# Gap field between two floating absorber strips

## Question

Two long, coplanar chromium guard strips on a photomask are each 5 mm wide and are separated by a gap of 0.1 mm. Each strip is electrically floating and carries no net charge. Far from the strips the electric field is uniform, lies in the mask plane, points across the gap and has the strength 20000 V/m.

(a) Set up a set of three basis functions that contains the exact field. *[6 marks]*
(b) Fix the coefficients and find the field at the gap centre. *[6 marks]*
(c) Evaluate the field and the gap voltage. *[4 marks]*
(d) Compare the model with the general formula and with its small-gap limit, also for a gap of 10 mm. *[4 marks]*

**Premises.** The strips are infinitely long, infinitely thin perfect conductors at $a<|x|<b$, $y=0$. The half-space $y>0$ is vacuum, and $y<0$ is a uniform dielectric of relative permittivity $\varepsilon_r$. The field is static and there is no free charge outside the strips.

**Conventions.** Lengths are scaled by $b$: $\zeta=(x+iy)/b$ and $q=a/b$. The modulus is $k$, with $k^2=1-q^2$, and

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta .$$

$E_0$ is the far field, and $E(k)$ is the elliptic integral.

## Solution

### (a) Three basis functions

In each half-space the field has zero divergence and zero curl, so $F=E_x-iE_y$ is an analytic function of $\zeta$. Take

$$F(\zeta)=E_0\,\frac{p_2\zeta^2+p_1\zeta+p_0}{R(\zeta)},\qquad R(\zeta)=\sqrt{(\zeta^2-q^2)(\zeta^2-1)},$$

with real $p_j$, branch cuts along the strips, and $R\to\zeta^2$ at infinity. This trial field meets the local conditions:

- On a strip $R$ is imaginary, so $E_x=0$ and the strip is an equipotential.
- On the rest of the plane $y=0$, $R$ is real, so $E_y=0$. The normal displacement is therefore continuous for every $\varepsilon_r$.
- At an edge $|F|$ grows as the inverse square root of the distance, so the field energy near the edge is finite.

Three conditions remain, one for each coefficient: the far field and the charges of the two strips.

On the upper face of the right strip $R=iQ$, where $\xi=x/b$ and $Q(\xi)=\sqrt{(\xi^2-q^2)(1-\xi^2)}$. Hence $E_y=E_0(p_2\xi^2+p_1\xi+p_0)/Q$. On the lower face $E_y$ has the opposite sign, and the charge density summed over both faces is

$$\sigma=\varepsilon_0(1+\varepsilon_r)E_0\,\frac{p_2\xi^2+p_1\xi+p_0}{Q(\xi)} .$$

On the left strip $R=-iQ$, which reverses the overall sign. With $J_n=\int_q^1\xi^n\,d\xi/Q(\xi)$ the three conditions read

$$\begin{pmatrix}1&0&0\\ J_2&J_1&J_0\\ J_2&-J_1&J_0\end{pmatrix}\begin{pmatrix}p_2\\p_1\\p_0\end{pmatrix}=\begin{pmatrix}1\\0\\0\end{pmatrix}.$$

The factor $1+\varepsilon_r$ has dropped out.

### (b) Closed solution

The first row gives $p_2=1$. The difference of the other two gives $p_1=0$, and their sum gives $p_0=-J_2/J_0$.

For the integrals put $\xi^2=1-k^2\sin^2\theta$. Then

$$Q=k^2\sin\theta\cos\theta,\qquad \xi\,d\xi=-k^2\sin\theta\cos\theta\,d\theta,\qquad \frac{d\xi}{Q}=-\frac{d\theta}{\xi}.$$

As $\xi$ runs from $q$ to 1, $\theta$ runs from $\pi/2$ to 0. Therefore

$$J_0=K(k),\qquad J_1=\frac{\pi}{2},\qquad J_2=E(k),\qquad p_0=-\frac{E(k)}{K(k)} .$$

All conditions are now met. By the uniqueness theorem for conductors with prescribed charges and a prescribed far field, this is the field.

In the gap $R=-\sqrt{(q^2-\xi^2)(1-\xi^2)}$, so

$$E_x(\xi)=E_0\,\frac{E(k)/K(k)-\xi^2}{\sqrt{(q^2-\xi^2)(1-\xi^2)}},\qquad
\boxed{E_x(0)=E_0\,\frac{b}{a}\,\frac{E(k)}{K(k)}} .$$

**Check by Coulomb's law, for $\varepsilon_r=1$.** The charges on the two strips contribute equally at the centre. Adding them to the applied field gives

$$\frac{E_x(0)}{E_0}=1-\frac{2}{\pi}\int_q^1\frac{\xi^2+p_0}{\xi\,Q(\xi)}\,d\xi .$$

The first term of the integral is $J_1=\pi/2$. In the second, the substitution $\xi=q/\eta$ gives $\int_q^1 d\xi/(\xi Q)=J_1/q=\pi/(2q)$. The sum is $1-1-p_0/q=E(k)/[qK(k)]$, as before.

### (c) Numbers

The half-gap is $a=$ 0.0500 mm and the outer edge is at $b=a+w=$ 5.05 mm, where $w$ is the strip width. Hence $q=$ 0.00990, and the matrix entries are $J_0=$ 6.0015, $J_1=\pi/2$ and $J_2=$ 1.0003. The solution is

$$p_2=1,\qquad p_1=0,$$

with $p_0=$ −0.1667. The gap-centre field is **3.37 × 10⁵ V/m**, which is 16.8 times the applied field.

The charge density on the right strip changes sign at $x=b\sqrt{-p_0}=$ 2.06 mm. The inner part is negative and the outer part positive. The left strip has the opposite signs, so the field of the induced charge in the gap points along the applied field.

For the gap voltage $V=\int_{-a}^{a}E_x\,dx$, put $\xi=q\sin s$:

$$V=2bE_0\int_0^{\pi/2}\frac{E(k)/K(k)-q^2\sin^2 s}{\sqrt{1-q^2\sin^2 s}}\,ds
=2bE_0\,\frac{E(k)K(q)+E(q)K(k)-K(k)K(q)}{K(k)} .$$

Since $k^2+q^2=1$, Legendre's relation makes the numerator $\pi/2$, and

$$V=\frac{\pi bE_0}{K(k)} .$$

This gives 52.9 V. The mean gap field $V/(2a)$ is 5.29 × 10⁵ V/m. The ratio of centre field to mean field is $2E(k)/\pi$, which is below 1 because $E(k)<\pi/2$ for $k>0$.

### (d) Comparison with the general statement

As $q\to0$, $E(k)\to1$ and $K(k)-\ln(4/q)\to0$. The boxed result then has the leading form

$$E_x(0)\simeq\frac{E_0\,b}{a\,\ln(4b/a)} .$$

In the table the first result column solves the three-by-three system with numerically integrated $J_0$ and $J_2$. The second uses the elliptic integrals, and the third uses the small-gap form. All three columns give $E_x(0)/E_0$.

| Gap (mm) | $a/b$ | Three-function model | $(b/a)\,E(k)/K(k)$ | $b/[a\ln(4b/a)]$ |
|---|---|---|---|---|
| 0.1 | 0.00990 | 16.834 | 16.834 | 16.829 |
| 10 | 0.500 | 1.1232 | 1.1232 | 0.96180 |

The model and the general formula agree in both rows, because the three functions contain the exact field for every $0<a<b$. For the narrow gap the small-gap form lies below the full result by 0.025 %. For the wide gap it gives a value below 1, a weakened field, whereas the full result is above 1. The logarithmic form therefore requires $a\ll b$, while the boxed formula holds for any gap under the stated premises.

The small-gap form drops below the applied field before the gap reaches 10 mm, whereas the full result stays above it throughout the plotted range. The figure shows both forms of $E_x(0)/E_0$ against the gap $2a$, with the strip width held at 5 mm. The two curves lie close together at the narrow end and separate as the gap widens.

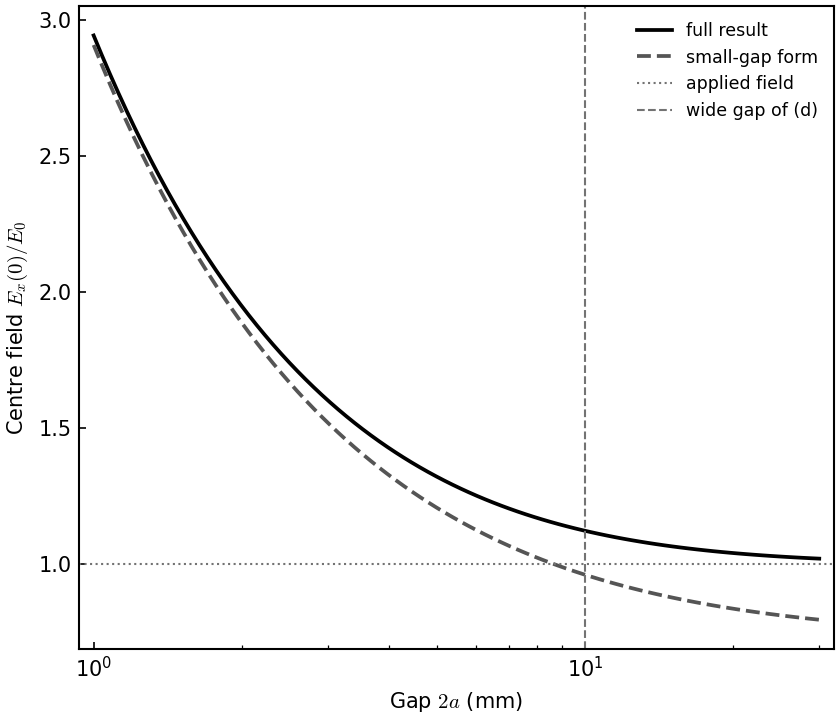

